Virial theorem in Φ-derivable approximations

Definitions

Atomic units are used. Spin-½ fermions in three dimensions have the one-particle Hamiltonian h = −½∇² + v(r) and the pair interaction w(r − r′) = λ/|r − r′|, with λ = 1 for electrons. The potential v is local and confining, and the system is in equilibrium at inverse temperature β and chemical potential μ. The letter T denotes the kinetic energy.

The Green's function G is minus the imaginary-time-ordered average of ψψ†. Its components G(iν), at the Matsubara frequencies ν that are odd multiples of π/β, are one-particle operators. For any such quantity Y write

⟨Y⟩ = (1/β) ∑_ν exp(iν0⁺) Y(iν),  Tr Y = tr⟨Y⟩,

where tr runs over position and spin. The density matrix is γ = ⟨G⟩ and the particle number is N = tr γ. The kernel γ(r, r′) is summed over spin, and the density is n(r) = γ(r, r).

A chosen set of closed skeleton diagrams, with their standard signs and symmetry factors and normalised as an energy, defines Φ[G; λ] = ∑_k Φ_k. A diagram in Φ_k has k interaction lines, 2k vertices and 2k lines G. The Φ-derivable approximation is the self-consistent solution of

δΦ = Tr(Σ δG),  G⁻¹ = G₀⁻¹ − Σ,  G₀⁻¹ = iν + μ − h.  (1)

The first relation defines the self-energy Σ, and the second is the Dyson equation. The two first-order diagrams give the Hartree–Fock approximation; adding all ring diagrams gives self-consistent GW.

The kinetic, external and interaction energies are

T = tr(−½∇²γ),  V_ext = ∫ n v d³r,  W = ½ Tr(ΣG),  (2)

the last being the Galitskii–Migdal expression. The total energy is E = T + V_ext + W + V_nn, where V_nn is the repulsion of any fixed nuclei. The grand potential is the value, at the solution of (1), of the Luttinger–Ward functional in Klein's form,

Ω[G] = Tr ln(−G) − Tr(G₀⁻¹G − 1) + Φ[G; λ] + V_nn.  (3)

Statement

Under the premises collected in the last section, a solution of (1) obeys, for any choice of diagrams,

2T + W = ∫ n r·∇v d³r.  (4)

For the Hooke atom, two electrons in the potential v = ½ω²r², this reads

2T + W − 2V_ext = 0.  (5)

Let v instead be the sum of the potential v_n = −∑_I Z_I/|r − R_I| of nuclei with charges Z_I at positions R_I and a smooth wall potential v_wall = f(r/L), which encloses a volume V proportional to L³. Put V_en = ∫ n v_n d³r and let U = W + V_en + V_nn be the whole Coulomb energy. Define the mechanical pressure P and the force F_I on a nucleus by

3PV = ∫ n r·∇v_wall d³r,  F_I = −∫ n (∂v_n/∂R_I) d³r − ∂V_nn/∂R_I.

Here n∇v_wall is the force density on the wall, so that a thin wall bearing a uniform normal force P per area gives P∮r·dA = 3PV. Then

2T + U = 3PV + ∑_I R_I·F_I,  (6)

and the mechanical quantities equal the thermodynamic ones at fixed β and μ:

P = −∂Ω/∂V,  F_I = −∂Ω/∂R_I.  (7)

Without nuclei, (6) is 2T + U = 3PV. For a bound system at zero temperature with the wall removed,

2T + U = 0 for an atom,  2T + U = −R dE/dR for a diatomic molecule,  (8)

where R is the distance between the nuclei and the derivative is taken at fixed N.

First derivation: scaling and stationarity

Step 1. Varying (3) gives

δΩ = Tr[(G⁻¹ − G₀⁻¹ + Σ) δG].

A solution of (1) therefore makes Ω[G] stationary.

Step 2. The term Φ_k is homogeneous of degree 2k in G and of degree k in λ. Euler's theorem for G gives Tr(ΣG) = ∑_k 2kΦ_k, and hence

W = ∑_k kΦ_k = λ ∂Φ/∂λ at fixed G.  (9)

Step 3. For s > 0 define the dilated function

G_s(r, r′; iν) = s³ G(sr, sr′; iν),

with spin indices unchanged. It is obtained from G by the unitary transformation ψ(r) → s^(3/2) ψ(sr). Insert G_s in a diagram of order k and take sr as the new integration variable at each vertex. The 2k lines supply s^(6k), and the 2k volume elements supply s^(−6k). Each interaction line supplies one factor s, because w(r/s) = s w(r). The diagram is multiplied by s^k, which is a change of the coupling strength:

Φ[G_s; λ] = Φ[G; sλ].  (10)

Step 4. The terms Tr ln(−G) and Tr[(iν + μ)G] are invariant under a unitary transformation. What remains of −Tr(G₀⁻¹G) is tr(hγ). In it the kinetic energy becomes s²T and the density becomes s³n(sr). With a constant C independent of s,

Ω[G_s] = C + s²T + ∫ n(r) v(r/s) d³r + Φ[G; sλ].

Differentiation at s = 1, with (9), gives

dΩ[G_s]/ds = 2T + W − ∫ n r·∇v d³r.  (11)

Equation (11) holds whether or not G is self-consistent, provided that W is evaluated with the Σ which Φ assigns to that G. At a solution of (1) the left side vanishes by Step 1. This proves (4).

Step 5. Let x be a parameter of v or V_nn. By stationarity the change of G with x does not contribute to the derivative of Ω, so

∂Ω/∂x = ∫ n (∂v/∂x) d³r + ∂V_nn/∂x.  (12)

The choice x = R_I gives the second relation in (7). For x = L use L ∂v_wall/∂L = −r·∇v_wall, which gives L ∂Ω/∂L = −3PV. Since V is proportional to L³, the first relation in (7) follows. The same argument applied to μ gives ∂Ω/∂μ = −N.

Step 6. A scaling of time connects Ω with E. Write the imaginary time as τ = βt and regard G as a function of t on the interval from 0 to 1. Each interaction line carries one time integral, so βΦ_k contains β through (βλ)^k. The logarithm in (3) acquires a frequency-independent constant, whose sum with the factor exp(iν0⁺) vanishes. Thus βΩ[G] depends on β through the products βh, βμ, βλ and βV_nn. Stationarity and (9) give

∂(βΩ)/∂β = T + V_ext − μN + W + V_nn = E − μN.

With the entropy S = β² ∂Ω/∂β this is

Ω + μN = E − S/β.  (13)

The energy built from (2) is therefore the thermodynamic energy belonging to Ω.

Second derivation: local balance of forces

Step 1. The Dyson equation can be written with G on either side:

(iν + μ − h − Σ)G = 1,  G(iν + μ − h − Σ) = 1.

Subtraction removes iν + μ and leaves [h + Σ, G] = 0 at each frequency. Summing over frequencies gives

[h, γ] + ⟨ΣG⟩ − ⟨GΣ⟩ = 0.  (14)

Step 2. The last two terms can be expressed through one two-particle density matrix. Regard w in the diagrams as a general operator on two particles, labelled 1 and 2, that is symmetric under interchange of the labels. Define Γ, with the same symmetry, by

δΦ = ½ tr₁₂(Γ δw) at fixed G.

In diagrams, Γ is obtained by removing one interaction line in all possible ways.

Let B be any frequency-independent one-particle operator. By the definition of Σ, the quantity Tr(ΣGB) is the sum of all diagrams with B inserted at the right end of one line G, each line being taken in turn. The right ends of the 2k lines are attached one to one to the 2k left indices of the k operators w. The same sum therefore results when one w at a time is replaced by (B₁ + B₂)w. Hence

Tr(ΣGB) = ½ tr₁₂[Γ(B₁ + B₂)w] = tr₁₂(B₁wΓ),

where the last step uses the symmetry of w and Γ. Insertion at the left ends gives in the same way Tr(ΣBG) = tr₁₂(B₁Γw). Since B is arbitrary,

⟨ΣG⟩ = tr₂(wΓ),  ⟨GΣ⟩ = tr₂(Γw),  (15)

with tr₂ the trace over the second particle.

Let Γ(r, y; r′, y) be the spin-summed kernel with the second particle at position y. The pair density n₂(r, y) = Γ(r, y; r, y) is symmetric in r and y. The trace of (15) gives

W = ½ ∬ n₂(r, y) w(r − y) d³r d³y.  (16)

Step 3. With (15), the position-space kernel of (14) is

−½(∇² − ∇′²)γ(r, r′) + [v(r) − v(r′)]γ(r, r′) + ∫ [w(r − y) − w(r′ − y)] Γ(r, y; r′, y) d³y = 0.

Apply ½(∂_j − ∂′_j), where j is a Cartesian index and the prime refers to r′, and then put r′ = r. In the second and third terms the square brackets vanish at r′ = r, so the surviving contributions are those in which the derivative acts on the bracket. In the first term factorise ∇² − ∇′² = (∇ + ∇′)·(∇ − ∇′), and note that ∇ + ∇′ becomes the gradient of the diagonal value. With the kinetic momentum-flux tensor

p_jl(r) = −¼ (∂_j − ∂′_j)(∂_l − ∂′_l) γ(r, r′) at r′ = r,

the result is

∑_l ∂_l p_jl + n ∂_j v + ∫ n₂(r, y) ∂_j w(r − y) d³y = 0.  (17)

The kinetic, external and interaction forces balance at each point.

Step 4. Multiply (17) by r_j, sum over j and integrate over r. By parts, the first term becomes −∫ ∑_j p_jj d³r. To evaluate it use

(∇ − ∇′)² = 2∇² + 2∇′² − (∇ + ∇′)².

Acting on γ, each of the first two operators gives −4T after integration over the diagonal. The third gives the integral of ∇²n, which vanishes. Thus ∫ ∑_j p_jj d³r = 2T.

In the interaction term interchange r and y and average the two forms. Since n₂ is symmetric and ∇w is odd, this replaces r by ½(r − y). The Coulomb interaction obeys (r − y)·∇w(r − y) = −w(r − y), so by (16) the term equals −W. Altogether

−2T + ∫ n r·∇v d³r − W = 0,

which is (4).

The special forms

For the Hooke atom r·∇v = 2v, and (4) becomes (5).

The nuclear potential is homogeneous of degree −1 in r and the R_I together, and V_nn is homogeneous of degree −1 in the R_I. Euler's theorem gives

r·∇v_n = −v_n − ∑_I R_I·∂v_n/∂R_I,  ∑_I R_I·∂V_nn/∂R_I = −V_nn.

With the definition of F_I these combine to

∫ n r·∇v_n d³r = −V_en − V_nn + ∑_I R_I·F_I.

Adding the wall term 3PV and inserting the sum in (4) proves (6).

For (8), let β → ∞ at fixed N and remove the wall. The premises are that PV and the wall energy tend to zero, and that S/β and its derivative with respect to R do so too. An atom with its nucleus at the origin then has 2T + U = 0. For two nuclei at ±R/2 on an axis, (7) gives ∑_I R_I·F_I = −R ∂Ω/∂R. Because ∂Ω/∂μ = −N, the derivative of Ω at fixed μ equals that of Ω + μN at fixed N. By (13) this tends to dE/dR.

The Hooke atom in the Hartree–Fock approximation

At zero temperature let both electrons occupy one real orbital φ with opposite spins. Then n = 2φ² and n₂(r, y) = 2φ²(r)φ²(y), and (1) reduces to

(h + u)φ = εφ,  u(r) = λ ∫ φ²(y)/|r − y| d³y,

with orbital energy ε and W = ∫ φ²u d³r. For the Gaussian φ_a = (a/π)^(3/4) exp(−ar²/2) the integrals are

u = λ erf(√a r)/r,  T = 3a/2,  V_ext = 3ω²/(2a),  W = λ√(2a/π).  (18)

The noninteracting orbital has a = ω and T = V_ext = 3ω/2. Evaluated with it, the left side of (5) equals W₀ = λ√(2ω/π) instead of zero.

Self-consistency removes this remainder, as first order in λ shows directly. The function r²φ_ω is a combination of φ_ω and the normalised excited orbital χ = √(2/3) (3/2 − ωr²)φ_ω, which lies 2ω higher. The first-order changes of V_ext and T are therefore fixed by the admixture c of χ. The matrix elements are

(χ|v|φ_ω) = −(χ|−½∇²|φ_ω) = −(ω/2)√(3/2),  (χ|u|φ_ω) = √(2/3) W₀/4.

Perturbation theory gives c = −(χ|u|φ_ω)/(2ω). For two electrons

δV_ext = 4c (χ|v|φ_ω) = W₀/4,  δT = −W₀/4.

Hence 2δT − 2δV_ext = −W₀, and (5) is restored to this order.

Equation (11) offers a second way to satisfy (5). Dilating the noninteracting Green's function turns φ_ω into φ_a with a = s²ω. Stationarity of Ω with respect to s requires

3a − 3ω²/a + λ√(2a/π) = 0,  (19)

which by (18) is (5). For an assumed trap frequency ω = 0.5 and λ = 1, the model has the following values in atomic units.

Noninteracting orbital, a = 0.5: T = 0.7500, V_ext = 0.7500, W = 0.5642. Here 2T + W = 2.0642, whereas 2V_ext = 1.5000.

Stationary Gaussian, a = 0.4211: T = 0.6316, V_ext = 0.8905, W = 0.5178. Here 2T + W = 1.7811 and 2V_ext = 1.7811.

The dilation widens the orbital and lowers E from 2.0642 to 2.0399.

The energies E, 2T + W and 2V_ext of the Gaussian φ_a are plotted against a for ω = 0.5 and λ = 1. The curves 2T + W and 2V_ext cross at a = 0.4211, exactly where E has its minimum, so (5) holds only at the stationary point. Elsewhere their difference is the slope of E under dilation, 2a dE/da, which equals W₀ at the noninteracting value a = ω.

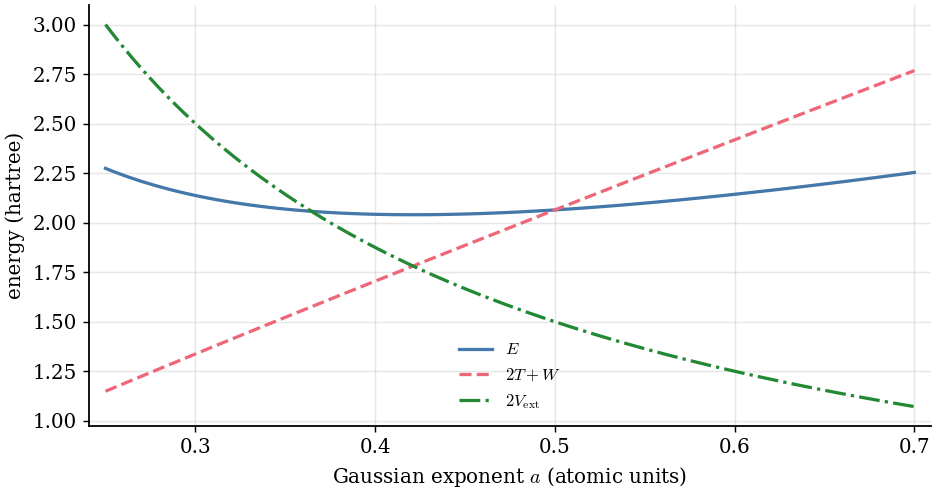

What each route assumes

Both routes take Φ to be built from the bare instantaneous interaction, and take Σ, T, n and W from one and the same G. The traces and integrals must converge, and an infinite set of diagrams must be differentiable term by term. The Coulomb form enters through its degree of homogeneity. For an interaction of degree −q, the factor in Step 3 of the first route is s^(qk), and the second route has r·∇w = −qw; both then replace W by qW in (4).

The first route assumes that the dilated functions G_s are admissible arguments of Ω and that Ω[G_s] is differentiable at s = 1. This is why the wall is written as a potential: a dilation would move a boundary on which G is required to vanish. Equations (7) and (13) further need a solution that varies differentiably with the parameters. For (4), stationarity along the single path G_s suffices. The theorem thus holds at a stationary point of Ω within any trial family closed under dilation, even if the Dyson equation is not satisfied. For any other G, equation (11) gives the violation as the slope of Ω along that path.

The second route assumes the Dyson equation as an operator identity on the whole one-particle space. The kernels must be smooth enough for the derivatives in (17), and must decay fast enough for the surface terms to vanish. It uses Φ to construct a Γ that is symmetric in the particle labels and satisfies both relations (15). Any self-energy that admits such a Γ therefore obeys (4); neither positivity nor antisymmetry of Γ was used. This route does not involve Ω. It yields (6) with P and F_I as mechanical quantities, and their identification with derivatives in (7) and (8) rests on the stationarity used in the first route.

The stronger premise of the second route gives the stronger result (17), and the stationary Gaussian separates the two. For it p_jl = (a/2) n δ_jl, so the left side of (17) is a radial vector with component n(r)g(r), where

g(r) = (ω² − a²)r + du/dr.

By (18) and (19), the slope of g at the origin is (√2 − 4)λa^(3/2)/(3√π), equal to −0.133 for the parameters above. The local balance (17) is therefore violated, while its moment ∫ n r g d³r = 2V_ext − 2T − W vanishes, as the first route requires.